# Cut-off frequency of a thin-film transistor with gate overlaps

**Conventions.** n-channel transistor, source at zero potential, drain current positive into the drain. $L$ is the distance between the facing edges of source and drain, $W$ the width, $C_i$ the gate-insulator capacitance per area. The gate covers the channel and extends a length $L_{ov}$ over each contact, so its full length is $L+2L_{ov}$. The overdrive is $V_o=V_G-V_T>0$.

**Premises.** Gradual channel, drift current, constant mobility $\mu$, constant threshold voltage $V_T$, no contact resistance, no gate leakage. In saturation the channel length stays $L$.

## Problem 1: current and transconductance

Find the drain current for $0<V_D\le V_o$, its saturation value, and the transconductance $g_m=\partial I_D/\partial V_G$ in saturation.

**Solution.** Let $V(x)$ be the channel potential, with $V(0)=0$ and $V(L)=V_D$. The local overdrive is

$$u(x)=V_o-V(x).$$

The mobile electron charge per area has magnitude $C_iu$. Drift gives

$$I_D=\mu C_iW\,u\,\frac{dV}{dx}.$$

The current is the same at every $x$ in steady state. Integrate from source to drain:

$$I_D L=\mu C_iW\int_0^{V_D}(V_o-V)\,dV .$$

With $b=V_o-V_D$, the overdrive at the drain end,

$$I_D=\frac{\mu C_iW}{2L}\left(V_o^2-b^2\right).$$

Saturation starts at $b=0$. For $V_D\ge V_o$ the drain end is kept at $u(L)=0$, and the channel length is fixed by premise. Hence

$$I_D=\frac{\mu C_iW}{2L}V_o^2,\qquad g_m=\frac{\mu C_iW}{L}V_o .$$

## Problem 2: charge stored over the channel

Find the magnitude $Q_{ch}$ of the mobile charge for $0\le b<V_o$. Deduce the channel's contribution to the gate capacitance in saturation.

**Solution.** Since $dV=-du$, the drift equation gives

$$dx=-\frac{\mu C_iW}{I_D}\,u\,du=-\frac{2L\,u\,du}{V_o^2-b^2}.$$

Sum the charge along the channel, where $u$ runs from $V_o$ down to $b$:

$$Q_{ch}=C_iW\int_0^L u\,dx=\frac{2C_iWL}{V_o^2-b^2}\int_b^{V_o}u^2\,du
=\frac{2}{3}C_iWL\,\frac{V_o^2+V_ob+b^2}{V_o+b}.$$

Two cases follow:

- $V_D\to0$, so $b\to V_o$: $Q_{ch}\to C_iWLV_o$, the charge of a uniform channel.
- Saturation, $b=0$: $Q_{ch}=\tfrac23C_iWLV_o$.

The saturated profile shows where the factor comes from. Integrating $dx$ with $b=0$ gives

$$u(x)=V_o\sqrt{1-x/L},$$

and the mean of the square root over the channel is $2/3$.

With $V_T$ constant, the gate charge over the channel equals $Q_{ch}$ plus a constant. Its derivative with respect to $V_G$ at fixed $V_D$ is therefore, in saturation,

$$C_{ch}=\frac{2}{3}C_iWL .$$

The drain voltage does not enter the saturated charge, so the channel contributes no gate-drain capacitance. The onset of saturation agrees with this: $\partial Q_{ch}/\partial b=0$ at $b=0$.

## Problem 3: adding the overlaps

The contact metal lies directly on the gate insulator in both overlaps. Treat each overlap as a parallel-plate capacitor with the same $C_i$ and without fringing field. Find the total gate capacitance $C_G$ in saturation at fixed source and drain potentials.

**Solution.** The source overlap has voltage $V_G$ across it, the drain overlap $V_G-V_D$, each up to a constant contact potential. The total gate charge is

$$Q_G=\frac23C_iWL(V_G-V_T)+C_iWL_{ov}V_G+C_iWL_{ov}(V_G-V_D)+\text{const}.$$

Differentiate at fixed $V_D$:

$$C_G=\frac{\partial Q_G}{\partial V_G}=C_iW\left(\frac{2L}{3}+2L_{ov}\right).$$

The gate-drain part is

$$C_{gd}=-\frac{\partial Q_G}{\partial V_D}=C_iWL_{ov},$$

which comes entirely from the drain overlap.

The overlaps add to $C_G$ but leave $g_m$ unchanged: they store charge on the gate without adding mobile charge to the channel.

## Problem 4: the cut-off frequency

A small gate voltage of amplitude $v_g$ and angular frequency $\omega=2\pi f$ is added to $V_G$, with source and drain potentials held constant. The stored charge follows the voltages quasi-statically. Define $f_T$ as the frequency at which the controlled channel current $g_mv_g$ and the gate current have equal magnitude. Displacement current at the drain is not counted in this definition. Find $f_T$.

**Solution.** With time factor $e^{j\omega t}$ the gate current is

$$i_g=j\omega C_Gv_g .$$

The current gain in the stated sense is

$$\left|\frac{g_mv_g}{i_g}\right|=\frac{g_m}{2\pi fC_G}.$$

It equals one at $f_T=g_m/(2\pi C_G)$. Insert Problems 1 and 3. The factors $C_i$ and $W$ cancel:

$$\boxed{f_T=\frac{\mu(V_G-V_T)}{2\pi L\left(\dfrac{2L}{3}+2L_{ov}\right)}}$$

**Link to the transit time.** The mean transit time of the channel charge in saturation is

$$\tau=\frac{Q_{ch}}{I_D}=\frac{4L^2}{3\mu V_o}.$$

Setting $L_{ov}=0$ in the boxed result gives

$$f_{T0}=\frac{3\mu V_o}{4\pi L^2}=\frac{1}{\pi\tau}.$$

With overlaps,

$$f_T=\frac{f_{T0}}{1+3L_{ov}/L}.$$

The overlap penalty depends on the ratio $L_{ov}/L$ alone.

## Problem 5: change of scaling

Keep $\mu$, $V_o$ and $L_{ov}>0$ fixed and vary $L$. Find the two limiting laws, the local exponent $p=-d\ln f_T/d\ln L$, and the length at which channel and overlaps contribute equally to $C_G$.

**Solution.** For $L\gg3L_{ov}$ the channel term dominates the bracket:

$$f_T\to\frac{3\mu V_o}{4\pi L^2}.$$

For $L\ll3L_{ov}$ the overlap term dominates:

$$f_T\to\frac{\mu V_o}{4\pi LL_{ov}}.$$

One factor $1/L$ comes from $g_m$ and survives in both limits. The second comes from the channel capacitance and is lost when the overlaps dominate.

Between the limits, take the logarithm of $f_T\propto[L(L+3L_{ov})]^{-1}$ and differentiate:

$$p=1+\frac{L}{L+3L_{ov}}.$$

The exponent rises monotonically with $L$ from 1 to 2. Equal contributions require $2L/3=2L_{ov}$, so the crossover length is

$$L_\times=3L_{ov},\qquad p(L_\times)=\frac32 .$$

The overlap share of the gate capacitance is

$$s=\frac{2L_{ov}}{2L/3+2L_{ov}}=\frac{3L_{ov}}{L+3L_{ov}}=2-p .$$

## Problem 6: shorten the channel or the overlaps?

Compare the gain in $f_T$ from halving $L$ at fixed $L_{ov}$ with the gain from halving $L_{ov}$ at fixed $L$. Keep $\mu$ and $V_o$ fixed.

**Solution.** From the boxed result,

$$G_L=\frac{f_T(L/2,L_{ov})}{f_T(L,L_{ov})}=\frac{4(L+3L_{ov})}{L+6L_{ov}},$$

$$G_{ov}=\frac{f_T(L,L_{ov}/2)}{f_T(L,L_{ov})}=\frac{2L+6L_{ov}}{2L+3L_{ov}}.$$

The first exceeds 2, because $4(L+3L_{ov})-2(L+6L_{ov})=2L>0$. The second is below 2, because $2(2L+3L_{ov})-(2L+6L_{ov})=2L>0$. Halving the channel length therefore gains more for every positive $L$ and $L_{ov}$. It raises $g_m$ and lowers $C_G$, whereas halving the overlaps lowers $C_G$ alone.

## Problem 7: an IGZO transistor

A model IGZO transistor has $L$ = 5 µm, $L_{ov}$ = 2 µm and $W$ = 50 µm. Its gate insulator is 100 nm thick. The bias is $V_G$ = 6 V and $V_D$ = 10 V. Assumed model parameters are a mobility of 10 cm²/(V s), a threshold voltage of 1 V and a relative insulator permittivity of 4.

(a) Find $g_m$, $C_G$ and $f_T$. (b) Locate the device relative to the scaling crossover. (c) Evaluate both gains of Problem 6. (d) Find the largest overlap that permits $f_T$ = 30 MHz at unchanged $L$ and bias.

**Solution.** 

**(a)** The overdrive is 5 V. It is smaller than $V_D$, so the transistor is saturated. The insulator capacitance is $C_i=\varepsilon_0\varepsilon_r/t$ = 35.4 nF/cm², with $t$ the insulator thickness. Then

- $g_m$ = 17.7 µA/V,
- $2L/3$ = 3.33 µm and $2L_{ov}$ = 4 µm,
- $C_G$ = 130 fF.

The cut-off frequency is

$f_T$ = **21.7 MHz**.

Without overlaps the same model gives $f_{T0}$ = 47.7 MHz. The overlaps reduce the frequency by the factor $1+3L_{ov}/L$ = 2.20.

**(b)** The crossover length is $3L_{ov}$ = 6 µm. The channel is shorter than this, so the overlaps supply more than half of $C_G$: their share is 0.545. The local exponent is $p$ = 1.45, between the two limiting laws.

The channel length $L$ is varied in the plot of $f_T$ and its two limiting laws, with $L_{ov}$ = 2 µm, $V_o$ = 5 V and $\mu$ = 10 cm²/(V s) held fixed. The full result approaches the $1/L$ law for short channels and the steeper $1/L^2$ law for long ones. The two laws cross at $L_\times$, where the full result is half their common value.

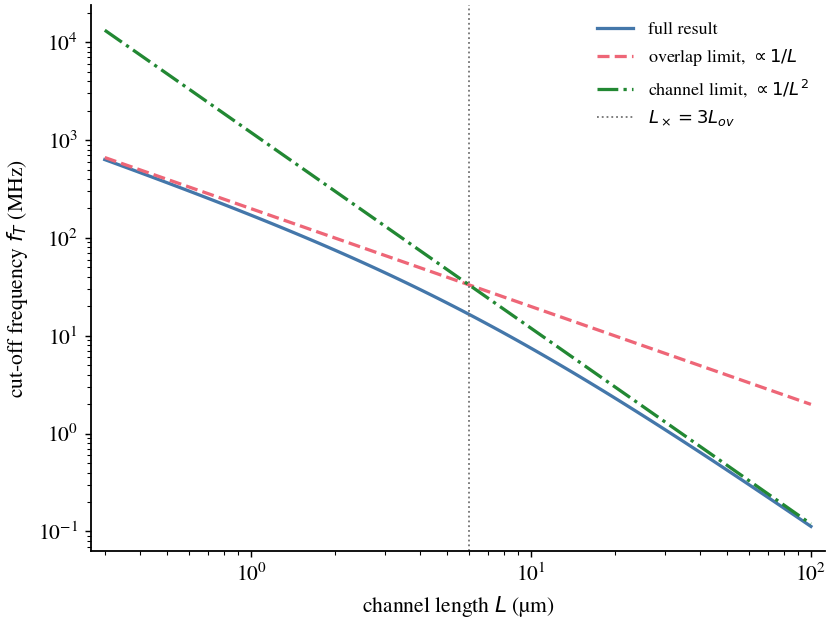

Two further channel lengths, with the same overlap, bias and assumed parameters, show the change of scaling:

| $L$ (µm) | $f_T$ (MHz) | Overlap share $s$ | Exponent $p$ |
|---|---|---|---|
| 1 | 171 | 0.857 | 1.14 |
| 5 | 21.7 | 0.545 | 1.45 |
| 50 | 0.426 | 0.107 | 1.89 |

**(c)** Halving $L$ multiplies $f_T$ by $G_L$ = 2.59. Halving $L_{ov}$ multiplies it by $G_{ov}$ = 1.38.

**(d)** Solve the boxed result for the overlap:

$$L_{ov}=\frac{\mu V_o}{4\pi Lf_T}-\frac{L}{3}.$$

A positive solution requires a target below $f_{T0}$, which holds here. The largest permitted overlap is 0.986 µm at each contact. Since $f_T$ falls as $L_{ov}$ grows, every smaller overlap also meets the target in this model.